BARRIER ERROR AND SIMULATED ISLAND DENSITY: SOLUTION KEY

QUESTION

Atoms are deposited on a flat terrace, diffuse as adatoms and form islands. A simulation uses a diffusion barrier E + δ where the reference barrier is E. Deposition flux, temperature, coverage, diffusion prefactor and cluster binding energy are the same in both cases.

(a) Find the density of critical clusters from the adatom density. (4 marks)
(b) Set up the balances for adatoms and islands under complete condensation. (4 marks)
(c) Derive the island density N for critical size i. (5 marks)
(d) Find the factor by which the barrier error δ multiplies N. (4 marks)
(e) Show what the words "same prefactor and same binding energy" contribute. (3 marks)
(f) Show that capture numbers which vary with coverage leave the factor unchanged. (3 marks)
(g) For i = 1, find the size of the terms dropped from the adatom balance. (3 marks)
(h) Evaluate the factor for a model of Al on Al(111) at 60 K with δ = 10 meV and an assumed critical size i = 1. (4 marks)

CONVENTIONS AND PREMISES

All densities are numbers per adsorption site and have no unit. The adatom density is n₁, the density of clusters of j atoms is nⱼ, and N is the density of all stable islands. The flux F is in monolayers per second. The coverage deposited by time t is θ = Ft. The diffusion coefficient D is in site areas per second, so that F/D has no unit. Boltzmann's constant is k.

The critical size i is the largest size at which a cluster can still dissolve. A cluster of i + 1 atoms is stable and counts as an island. The binding energy Eᵢ is the energy released when i separate adatoms form a critical cluster; it is positive for a bound cluster.

The premises are these.

P1. Condensation is complete: no atom leaves the surface.
P2. Single adatoms move; clusters and islands do not.
P3. Adatoms and clusters up to size i are dilute and in mutual equilibrium. A critical cluster has Cᵢ configurations per site, all of energy −Eᵢ relative to separate adatoms. Vibrational factors are the same for bound and separate adatoms.
P4. Direct impingement on islands and the merging of islands are left out.
P5. The adatom balance is quasi-steady: deposition is matched by capture at stable islands. This balance is applied from θ = 0, with N(0) = 0.
P6. Diffusion is thermally activated, D = D₀ exp(−E/kT), and the critical size i is the same for the barriers E and E + δ.

The reference and the simulation are both described by these premises. A positive δ means that the simulated barrier is too high.

(a) DENSITY OF CRITICAL CLUSTERS

Let a fraction n₁ of the sites hold adatoms. With the energy of a separate adatom as zero, the free energy per site comes from the entropy of placement. Stirling's formula for a large number of sites gives

   s/k = −n₁ ln n₁ − (1 − n₁) ln(1 − n₁).

The chemical potential of an adatom is therefore

   μ₁ = −T ds/dn₁ = kT ln[n₁/(1 − n₁)].

In the dilute limit of P3 the denominator tends to 1, and

   μ₁ = kT ln n₁.

A critical cluster has energy −Eᵢ and Cᵢ possible placements per site. The same counting in the dilute limit gives

   μ(cluster) = −Eᵢ + kT ln(nᵢ/Cᵢ).

Equilibrium between a cluster and its i adatoms requires μ(cluster) = iμ₁:

   −Eᵢ + kT ln(nᵢ/Cᵢ) = i kT ln n₁.

Solving for nᵢ gives the Walton relation:

   nᵢ = Cᵢ n₁^i exp(Eᵢ/kT).   (1)

For i = 1 the "cluster" is the adatom itself, so C₁ = 1 and E₁ = 0. Equation (1) then reduces to n₁ = n₁, as it must.

(b) BALANCES

The rate at which diffusing adatoms attach to a population of density m is written σDn₁m, where σ is a dimensionless capture number. Let σᵢ belong to critical clusters and σₓ to stable islands. A critical cluster becomes a stable island when it captures one more adatom. Hence

   dN/dt = σᵢ D n₁ nᵢ.   (2)

For i = 1 this reads dN/dt = σ₁Dn₁². This form defines σ₁, so any factor that prevents double counting of adatom pairs is contained in σ₁.

By P1, deposited atoms remain on the surface. Each atom is either in the stock of adatoms and unstable clusters or in a stable island. The stock gains F per unit time. It loses i + 1 atoms whenever a stable island forms, and one atom whenever an existing island captures an adatom:

   d(stock)/dt = F − (i + 1) σᵢDn₁nᵢ − σₓDn₁N.   (3)

Premise P5 drops the change of the stock and the nucleation loss. What remains is

   F = σₓ D n₁ N,

and therefore

   n₁ = F/(σₓDN).   (4)

At given flux and island density, a smaller D means a larger adatom density.

(c) ISLAND DENSITY

Insert (1) into (2) and use dθ = F dt:

   dN/dθ = σᵢ Cᵢ exp(Eᵢ/kT) (D/F) n₁^(i+1).

Now insert (4). The powers of F and D combine as

   (D/F) [F/(σₓDN)]^(i+1) = (F/D)^i / [σₓ^(i+1) N^(i+1)].

With the abbreviation

   B = σᵢ Cᵢ exp(Eᵢ/kT) / σₓ^(i+1),

the growth law for the island density becomes

   dN/dθ = B (F/D)^i N^(−(i+1)).   (5)

Take the capture numbers as constant for the moment; part (f) removes this restriction. Separate the variables:

   N^(i+1) dN = B (F/D)^i dθ.

Integrate the left side from 0 to N and the right side from 0 to θ:

   N^(i+2)/(i + 2) = B (F/D)^i θ.

Taking the positive root gives

   N = [(i + 2)Bθ]^(1/(i+2)) (F/D)^(i/(i+2)).   (6)

At fixed coverage, temperature and cluster parameters, this is the scaling law N ∝ (F/D)^(i/(i+2)). For i = 1 the exponent is 1/3.

(d) EFFECT OF THE BARRIER ERROR

Quantities of the simulation carry a prime. By P6,

   D = D₀ exp(−E/kT),
   D′ = D₀ exp[−(E + δ)/kT] = D exp(−δ/kT).

The prefactor D₀ has cancelled from the ratio D′/D. In (6), the bracket [(i + 2)Bθ] is the same for both densities, because B contains neither E nor D₀. The ratio of densities is thus

   N′/N = (D/D′)^(i/(i+2)) = [exp(δ/kT)]^(i/(i+2)).

The factor Q = N′/N is

   Q = exp{ iδ / [(i + 2)kT] }.   (7)

For i = 1,

   Q = exp[δ/(3kT)].   (8)

No expansion in δ was made, so (7) holds for finite errors under the stated premises. Its logarithmic derivative gives the sensitivity

   ∂ln N/∂E = i/[(i + 2)kT].

The sign agrees with the mechanism. A barrier that is too high makes adatoms slower. By (4), their density changes by

   n₁′/n₁ = (D/D′)(N/N′) = exp{2δ/[(i + 2)kT]}.

For δ > 0 this ratio exceeds 1. The simulation has more adatoms at the same coverage, and its islands are more numerous as well.

The magnitude of ln Q is the fraction i/(i + 2) of |δ|/kT. This fraction is smaller than 1 for every finite i and increases with i, because it can be written as 1 − 2/(i + 2). At i = 1 the island density therefore responds with one third of the logarithmic change in D.

Changing the sign of δ inverts the factor: Q(−δ) = 1/Q(δ). Errors of equal size and opposite sign thus shift ln N symmetrically. They do not shift N symmetrically, since the mean of the two factors is

   [Q(δ) + Q(−δ)]/2 = cosh{iδ/[(i + 2)kT]},

which is larger than 1 for δ ≠ 0.

The characteristic island spacing, defined as L = N^(−1/2) in units of the square root of a site area, is multiplied by Q^(−1/2). For i = 1 this is exp[−δ/(6kT)].

(e) ROLE OF THE FIXED PARAMETERS

Let the simulation also use a prefactor D₀ exp(λ) and a binding energy Eᵢ + ε. Then

   D′/D = exp(λ − δ/kT),
   B′/B = exp(ε/kT).

Equation (6) contains B to the power 1/(i + 2) and D to the power −i/(i + 2). Hence

   ln(N′/N) = [iδ/kT − iλ + ε/kT]/(i + 2).   (9)

Setting λ = 0 and ε = 0 recovers (7). These two conditions are what "same prefactor and same binding energy" means.

Equation (9) also shows how errors can compensate. If the prefactor error satisfies λ = δ/kT, then D′ = D at this temperature, and the barrier error leaves no trace in N when ε = 0. If instead λ = 0 and ε = −iδ, the binding-energy error offsets the effect of the barrier error on N. For i = 1 there is no binding-energy error to include, because E₁ = 0 by definition.

(f) CAPTURE NUMBERS THAT VARY WITH COVERAGE

Let σᵢ and σₓ be functions of θ that are the same for the reference and the simulation. Write

   g(θ) = σᵢ(θ)/σₓ(θ)^(i+1).

Equation (5) still separates:

   N^(i+1) dN = Cᵢ exp(Eᵢ/kT) (F/D)^i g(θ) dθ.

Integration from zero coverage gives

   N^(i+2) = (i + 2) Cᵢ exp(Eᵢ/kT) (F/D)^i G(θ),   (10)

where G(θ) is the integral of g from 0 to θ, assumed finite. At equal coverage G(θ) is common to N and N′ and cancels from their ratio. Equation (7) follows again. The constancy of the capture numbers is thus not needed for the error factor; it is enough that they depend on coverage in the same way in both cases.

(g) SIZE OF THE DROPPED TERMS FOR i = 1

For i = 1 the stock in (3) consists of adatoms alone. Division by F gives the full balance

   dn₁/dθ = 1 − 2σ₁(D/F)n₁² − σₓ(D/F)n₁N.

The deposition term is now 1, so the other terms are measured relative to deposition.

With constant capture numbers, (6) gives N ∝ θ^(1/3), and therefore dN/dθ = N/(3θ). By (2), the nucleation loss is twice this derivative:

   2σ₁(D/F)n₁² = 2N/(3θ).   (11)

Equation (4) gives n₁ ∝ 1/N ∝ θ^(−1/3). The change of the stock has the magnitude

   |dn₁/dθ| = n₁/(3θ).   (12)

Expressions (11) and (12) test whether the solution is consistent with P5 at the coverage where it is evaluated. Both grow as θ tends to zero, so the use of the quasi-steady balance from the start remains a premise.

(h) NUMERICAL ILLUSTRATION

The setting is a model of Al on Al(111) at 60 K. The critical size i = 1 is assumed, and the barrier error is δ = 10 meV. The thermal energy is

   kT = 5.17 meV.

The exponent in (8) is

   δ/(3kT) = 0.645,

and the island density is multiplied by

   Q = exp[δ/(3kT)] = 1.91.

The diffusion coefficient is multiplied by exp(−δ/kT) = 0.145, and the characteristic island spacing by Q^(−1/2) = 0.724. If the simulated barrier is too low by the same amount, the island density is multiplied by 1/Q = 0.525.

To follow the densities themselves, take a flux of 0.01 monolayers per second and a coverage of 0.1 monolayers. The remaining parameters are assumed: reference barrier E = 40 meV, prefactor D₀ = 10¹² site areas per second, and capture numbers σ₁ = 3 and σₓ = 7. They define the model and are not measured properties of aluminium. For i = 1, equation (6) becomes

   N = [3σ₁θF/(σₓ²D)]^(1/3).

The results are:

   Reference:   D = 4.37 × 10⁸ site areas per second
                N = 7.49 × 10⁻⁵ islands per site
   Simulation:  D′ = 6.31 × 10⁷ site areas per second
                N′ = 1.43 × 10⁻⁴ islands per site

Their ratio is N′/N = 1.91, in agreement with (8). The assumed barrier, prefactor and capture numbers set the two densities but cancel from the ratio.

At a given nonzero barrier error δ, the factor Q lies further from 1 the lower the temperature. The curves show (8) for i = 1 at fixed temperatures of 60 K, 100 K and 300 K, and the vertical line marks δ = 10 meV. At each temperature, a barrier that is too high raises Q above 1 by more than an equally large error of opposite sign lowers it.

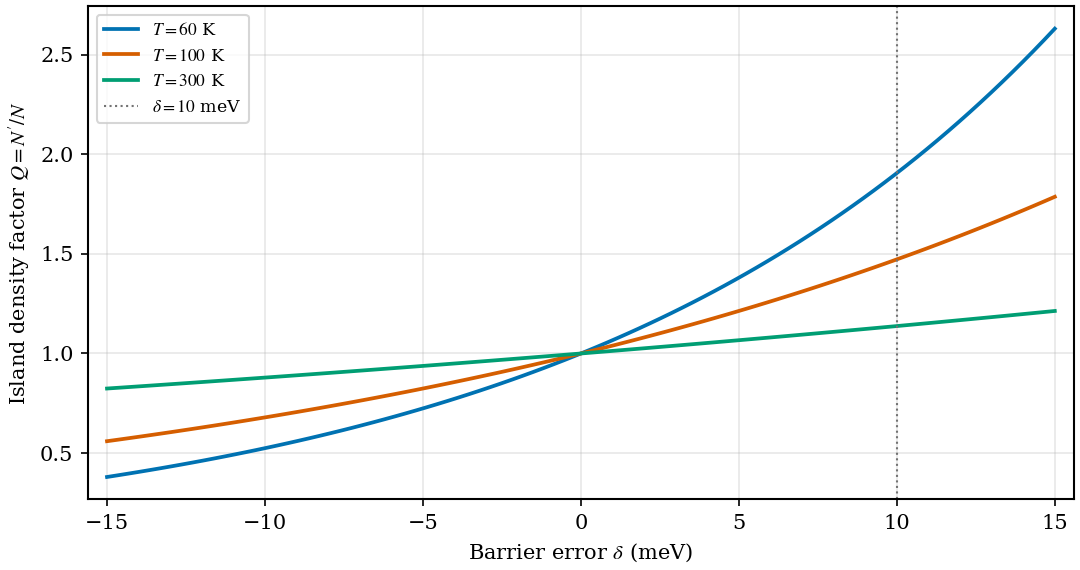

For the simulation, the dropped nucleation loss (11) is 9.52 × 10⁻⁴ of the deposition term, and the dropped change of the stock (12) is 5.28 × 10⁻⁷ of it. Both are below 1 percent at this coverage.

Equation (8) can also be inverted to set a tolerance on the barrier. If the island density may be wrong by at most a factor q = 1.1 in either direction, then |ln Q| ≤ ln q and

   |δ| ≤ 3kT ln q = 1.48 meV.

Final result: in this model with i = 1, a barrier that is 10 meV too high at 60 K multiplies the simulated island density by 1.91.